## Appendix A. Fully localised and around-mean-field double counting

### A.1 Premises and conventions

Consider an atomic shell of $M\ge 2$ orthonormal orbitals $m$, with $M=2l+1$ when all orbitals of angular momentum $l$ are kept. The spin is $s=\uparrow,\downarrow$, and $-s$ denotes the opposite spin. The number operators are $\hat n_{ms}$ and $\hat N_s=\sum_m\hat n_{ms}$, and their mean values are $n_{ms}$ and $N_s$. We write $N=N_\uparrow+N_\downarrow$ for the total occupancy and $n_s=N_s/M$ for the mean filling of an orbital of spin $s$.

The derivation rests on three premises.

1. A density-functional Hamiltonian with shell levels $\varepsilon^0_{ms}$ already contains a static share of the interaction within the shell. When that interaction is added explicitly, as in DFT+U or DFT+DMFT, this share, the double-counting energy $E^{\rm dc}$, is subtracted.
2. $E^{\rm dc}$ is a function of $N_\uparrow$ and $N_\downarrow$. The orbitals and the interaction matrix elements are held fixed when these occupancies vary.
3. The interaction $v$ is a spin-independent two-body interaction, and $E^{\rm dc}$ is identified with its mean value in a reference ensemble of Slater determinants. The choice of ensemble defines the prescription.

Since $N_s$ is the trace of the shell's one-particle density matrix for spin $s$, the derivative of $E^{\rm dc}$ with respect to that matrix is proportional to the unit matrix. The subtraction therefore adds $-\sum_sV_s\hat N_s$ to the Hamiltonian, with

$$V_s=\frac{\partial E^{\rm dc}}{\partial N_s}\bigg|_{N_{-s}},\qquad \varepsilon_{ms}=\varepsilon^0_{ms}-V_s . \tag{A1}$$

With this sign convention a larger $V_s$ lowers the corrected level $\varepsilon_{ms}$.

Let $U_{mm'}=\langle mm'|v|mm'\rangle$ and $J_{mm'}=\langle mm'|v|m'm\rangle$ be the direct and exchange integrals. By the Slater–Condon rules, the diagonal elements of the interaction in the occupation-number basis are those of

$$\hat H=\sum_{m,m'}U_{mm'}\,\hat n_{m\uparrow}\hat n_{m'\downarrow}+\frac12\sum_s\sum_{m\ne m'}(U_{mm'}-J_{mm'})\,\hat n_{ms}\hat n_{m's}. \tag{A2}$$

The remaining terms, spin flip and pair hopping among them, change the occupations. They have no diagonal elements and drop out of every ensemble average below. The shell averages $U$ and $J$ are defined by

$$U=\frac1{M^2}\sum_{m,m'}U_{mm'},\qquad U-J=\frac1{M(M-1)}\sum_{m\ne m'}(U_{mm'}-J_{mm'}). \tag{A3}$$

Thus $U$ is the mean energy of a pair of opposite spins and $U-J$ that of a pair of equal spins.

### A.2 Mean interaction in an orbitally uniform ensemble

Take an ensemble whose weights are unchanged by any permutation of the orbital labels, applied separately to either spin. Then $\langle\hat n_{m\uparrow}\hat n_{m'\downarrow}\rangle$ has the same value for all $M^2$ choices of $m,m'$, and these values sum to $\langle\hat N_\uparrow\hat N_\downarrow\rangle$. Likewise $\langle\hat n_{ms}\hat n_{m's}\rangle$ has the same value for all $M(M-1)$ ordered pairs $m\ne m'$. Because $\hat n_{ms}^2=\hat n_{ms}$, these values sum to $\langle\hat N_s^2-\hat N_s\rangle$. Hence

$$\langle\hat n_{m\uparrow}\hat n_{m'\downarrow}\rangle=\frac{\langle\hat N_\uparrow\hat N_\downarrow\rangle}{M^2},\qquad \langle\hat n_{ms}\hat n_{m's}\rangle=\frac{\langle\hat N_s(\hat N_s-1)\rangle}{M(M-1)}\quad(m\ne m').$$

On insertion into (A2), the orbital sums reduce to the averages (A3). Suppose further that $\hat N_\uparrow$ and $\hat N_\downarrow$ are uncorrelated, and let $\sigma_s^2=\langle\hat N_s^2\rangle-N_s^2$. Then

$$\langle\hat H\rangle=UN_\uparrow N_\downarrow+\frac{U-J}{2}\sum_s\left[N_s(N_s-1)+\sigma_s^2\right]. \tag{A4}$$

At given occupancies, the mean interaction of such an ensemble is fixed by the two variances $\sigma_s^2$.

### A.3 Fully localised limit

The fully localised limit (FLL) takes as its reference an isolated shell with definite integer $N_\uparrow$ and $N_\downarrow$. All $\binom{M}{N_\uparrow}\binom{M}{N_\downarrow}$ determinants have equal weight. The conditions of (A4) hold, with $\sigma_s^2=0$. The identity $N(N-1)=2N_\uparrow N_\downarrow+\sum_sN_s(N_s-1)$ collects the terms in $U$ and gives

$$E^{\rm FLL}=\frac U2N(N-1)-\frac J2\sum_sN_s(N_s-1). \tag{A5}$$

For non-integer $N_s$, $E^{\rm FLL}$ is defined by the same polynomial. This continuation is part of the prescription, since an integer-valued variable with a non-integer mean cannot have zero variance. Differentiation, with $\partial N/\partial N_s=1$, yields

$$V_s^{\rm FLL}=U\left(N-\tfrac12\right)-J\left(N_s-\tfrac12\right). \tag{A6}$$

According to (A5), adding an electron of spin $s$ raises the mean interaction energy by

$$E^{\rm FLL}(N_s+1,N_{-s})-E^{\rm FLL}(N_s,N_{-s})=UN-JN_s . \tag{A7}$$

The preceding step, from $N_s-1$ to $N_s$, costs $U(N-1)-J(N_s-1)$. The potential (A6) is the arithmetic mean of these two energies, which accounts for the terms $\tfrac12$.

### A.4 Around mean field

The around-mean-field (AMF) prescription occupies each spin orbital independently, with probability $n_s$. The conditions of (A4) again hold. Now $\hat N_s$ has a binomial distribution, with variance

$$\sigma_s^2=Mn_s(1-n_s)=N_s(1-n_s).$$

The bracket in (A4) becomes $N_s^2-N_sn_s=N_s^2(M-1)/M$, so that

$$E^{\rm AMF}=UN_\uparrow N_\downarrow+\frac{U-J}{2}\,\frac{M-1}{M}\sum_sN_s^2 . \tag{A8}$$

This ensemble exists for every real $N_s$ between $0$ and $M$, so no continuation is needed. The derivative of (A8) is $UN_{-s}+(U-J)(N_s-n_s)$. With $N_{-s}=N-N_s$ it reads

$$V_s^{\rm AMF}=U(N-n_s)-J(N_s-n_s). \tag{A9}$$

An electron thus interacts with all electrons of opposite spin, and with those of its own spin less the mean content $n_s$ of its own orbital.

### A.5 Difference between the prescriptions

By (A4), the two energies differ by the variance term:

$$E^{\rm AMF}-E^{\rm FLL}=\frac{U-J}{2}\sum_sN_s\left(1-\frac{N_s}{M}\right).$$

The derivative of the right-hand side with respect to $N_s$ is $(U-J)(\tfrac12-n_s)$. Therefore

$$V_s^{\rm FLL}-V_s^{\rm AMF}=(U-J)\left(n_s-\tfrac12\right), \tag{A10}$$

in agreement with the difference of (A6) and (A9). The potentials coincide for a half-filled spin channel. For $U>J$, FLL places the corrected level below the AMF level when $n_s>\tfrac12$, and above it when $n_s<\tfrac12$.

To find the net static correction, replace each pair energy in (A2) by its average (A3), and occupy the spin orbitals independently with individual probabilities $n_{ms}$. The mean interaction is then

$$E^{\rm MF}=UN_\uparrow N_\downarrow+\frac{U-J}{2}\sum_s\Big(N_s^2-\sum_mn_{ms}^2\Big).$$

Subtracting (A5) or (A8), and using $\sum_mn_{ms}=N_s=Mn_s$, gives

$$E^{\rm MF}-E^{\rm FLL}=\frac{U-J}{2}\sum_{m,s}n_{ms}(1-n_{ms}),$$

$$E^{\rm MF}-E^{\rm AMF}=-\frac{U-J}{2}\sum_{m,s}(n_{ms}-n_s)^2 .$$

The first correction vanishes when each spin orbital is empty or full, and the second when the orbitals of each spin are equally occupied. Their derivatives with respect to $n_{ms}$ are the net level shifts, $(U-J)(\tfrac12-n_{ms})$ for FLL and $(U-J)(n_s-n_{ms})$ for AMF. The AMF shifts sum to zero over $m$, whereas the FLL shifts move the centre of the levels of spin $s$ by $(U-J)(\tfrac12-n_s)$.

### A.6 Pair average and Kanamori interaction

A third reference ensemble fixes the total $N$ and gives equal weight to all $\binom{2M}{N}$ determinants. The $2M$ spin orbitals form $M(2M-1)$ pairs, each occupied with the same probability, and every determinant contains $N(N-1)/2$ occupied pairs. With $\bar U$ the mean energy of a pair, and with the same polynomial continuation as before,

$$E^{\rm pair}=\frac{\bar U}{2}N(N-1),\qquad V^{\rm pair}=\bar U\left(N-\tfrac12\right). \tag{A11}$$

There are $M^2$ pairs of opposite spin, with mean energy $U$, and $M(M-1)$ pairs of equal spin, with mean energy $U-J$. Hence

$$\bar U=\frac{MU+(M-1)(U-J)}{2M-1}=U-\frac{M-1}{2M-1}\,J . \tag{A12}$$

For an unpolarised shell, $N_s=N/2$, comparison with (A6) gives $V^{\rm pair}-V^{\rm FLL}=J(N-M)/[2(2M-1)]$.

The Kanamori interaction is defined here by $U_{mm}=U_K$ and, for $m\ne m'$, by $U_{mm'}=U_K-2J_K$ and $J_{mm'}=J_K$. Its pairs fall into three classes:

| Pair | Number of pairs | Energy |
|---|---|---|
| same orbital, opposite spins | $M$ | $U_K$ |
| different orbitals, opposite spins | $M(M-1)$ | $U_K-2J_K$ |
| different orbitals, equal spins | $M(M-1)$ | $U_K-3J_K$ |

The energies sum to $M[U_K+(M-1)(2U_K-5J_K)]$. Division by $M(2M-1)$ gives

$$\bar U=\frac{U_K+(M-1)(2U_K-5J_K)}{2M-1}. \tag{A13}$$

The Kanamori parameters differ from the shell averages. By (A3), the first two classes determine $U$, and the third gives $U-J=U_K-3J_K$, so that

$$U=U_K-\frac{2(M-1)}{M}J_K,\qquad J=\frac{M+2}{M}J_K . \tag{A14}$$

These are the values to be used in (A5)–(A10) for a Kanamori shell. Inserting them in (A12) reproduces (A13).

### A.7 Illustration: charge-transfer energy in a model of NiO

Model NiO by a degenerate Ni $3d$ shell ($M=5$) with level $\varepsilon_d^0$ and a filled, non-interacting O $2p$ level $\varepsilon_p$, with no interaction between the two. Take the density-functional reference to be unpolarised, so that $N_s=N/2$ and the double-counting potential $V(N)$ is the same for both spins.

Define the charge-transfer energy at zero hybridisation as $\Delta=E(d^9\underline L)-E(d^8)$, where $\underline L$ is a hole in the oxygen level. Both configurations are taken to be high-spin, with five up-spin electrons and three or four down-spin electrons, and each is averaged over its determinants. By (A7), the transferred electron raises the interaction energy by $8U-3J$. It also raises the one-particle energy by $\varepsilon_d^0-V-\varepsilon_p$. The occupancy $N$ in $V$ belongs to the reference calculation and is the same for both configurations. With $\delta=\varepsilon_d^0-\varepsilon_p$,

$$\Delta=\delta+8U-3J-V(N). \tag{A15}$$

Inserting (A6), (A9) and (A11) in turn gives

$$\begin{aligned}
\Delta^{\rm FLL}&=\delta+\frac{U+J}{2}-\Big(U-\frac J2\Big)(N-8),\\
\Delta^{\rm AMF}&=\delta+\frac{4U+J}{5}-\frac{9U-4J}{10}\,(N-8),\\
\Delta^{\rm pair}&=\delta+\frac U2+\frac J3-\Big(U-\frac{4J}{9}\Big)(N-8).
\end{aligned} \tag{A16}$$

Assume the model parameters $U$ = 8 eV, $J$ = 1 eV and $\delta$ = 2 eV. The results below are therefore those of the model, not of the material. By (A14), a five-orbital Kanamori shell with the same averages has $U_K$ = 9.14 eV and $J_K$ = 0.714 eV. Both (A12) and (A13) give $\bar U$ = 7.56 eV.

The table compares the nominal occupancy $N_1$ = 8 with $N_2$ = 8.2, at fixed $U$, $J$ and $\delta$. All entries are in eV.

| Prescription | $V(N_1)$ | $V(N_2)$ | $\Delta(N_1)$ | $\Delta(N_2)$ | $\Delta(N_1)-\Delta(N_2)$ |
|---|---|---|---|---|---|
| FLL | 56.50 | 58.00 | 6.50 | 5.00 | 1.50 |
| AMF | 54.40 | 55.76 | 8.60 | 7.24 | 1.36 |
| Pair average | 56.67 | 58.18 | 6.33 | 4.82 | 1.51 |

The shell is more than half filled, so by (A10) AMF gives a larger charge-transfer energy than FLL. The excess is $(U-J)(N/10-\tfrac12)$, which is 2.10 eV at $N_1$ and 2.24 eV at $N_2$. Within FLL, lowering $N$ from $N_1$ by 0.28 would raise $\Delta$ as much as the change to AMF does. Raising the occupancy from 8 to 8.2 lowers the FLL charge-transfer energy by $(U-J/2)(N_2-N_1)$ = 1.50 eV, independently of $\delta$.

The effect of changing the prescription is compared with that of changing the occupancy in the figure, which shows the three charge-transfer energies (A16) against $N$ at fixed $U$ = 8 eV, $J$ = 1 eV and $\delta$ = 2 eV. All three fall steeply and almost in parallel, with AMF well above FLL and the pair average just below it, by 0.17 eV at $N_1$. The horizontal line marks the AMF value at $N_1$, which FLL reaches at $N$ = 7.72.

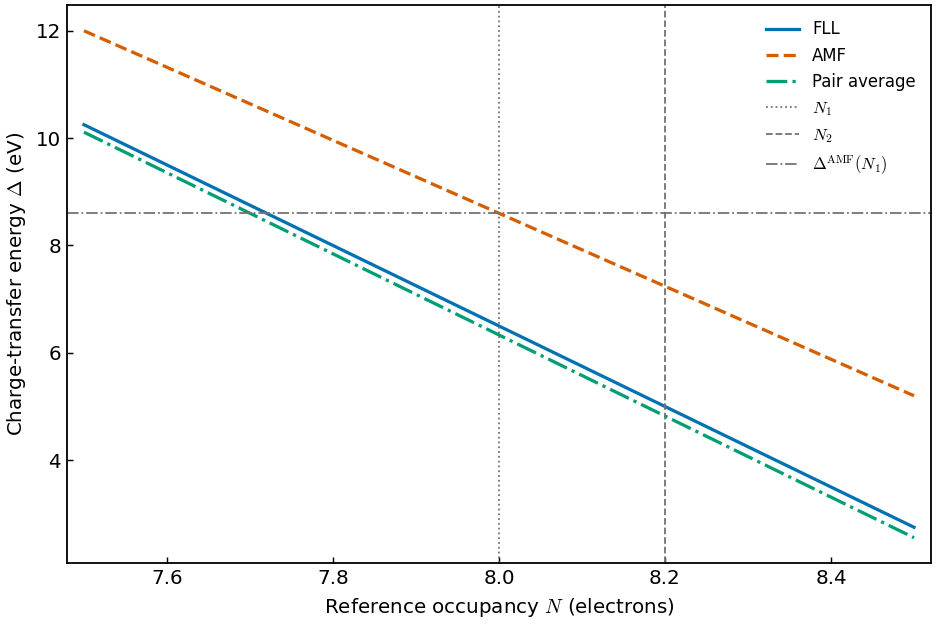

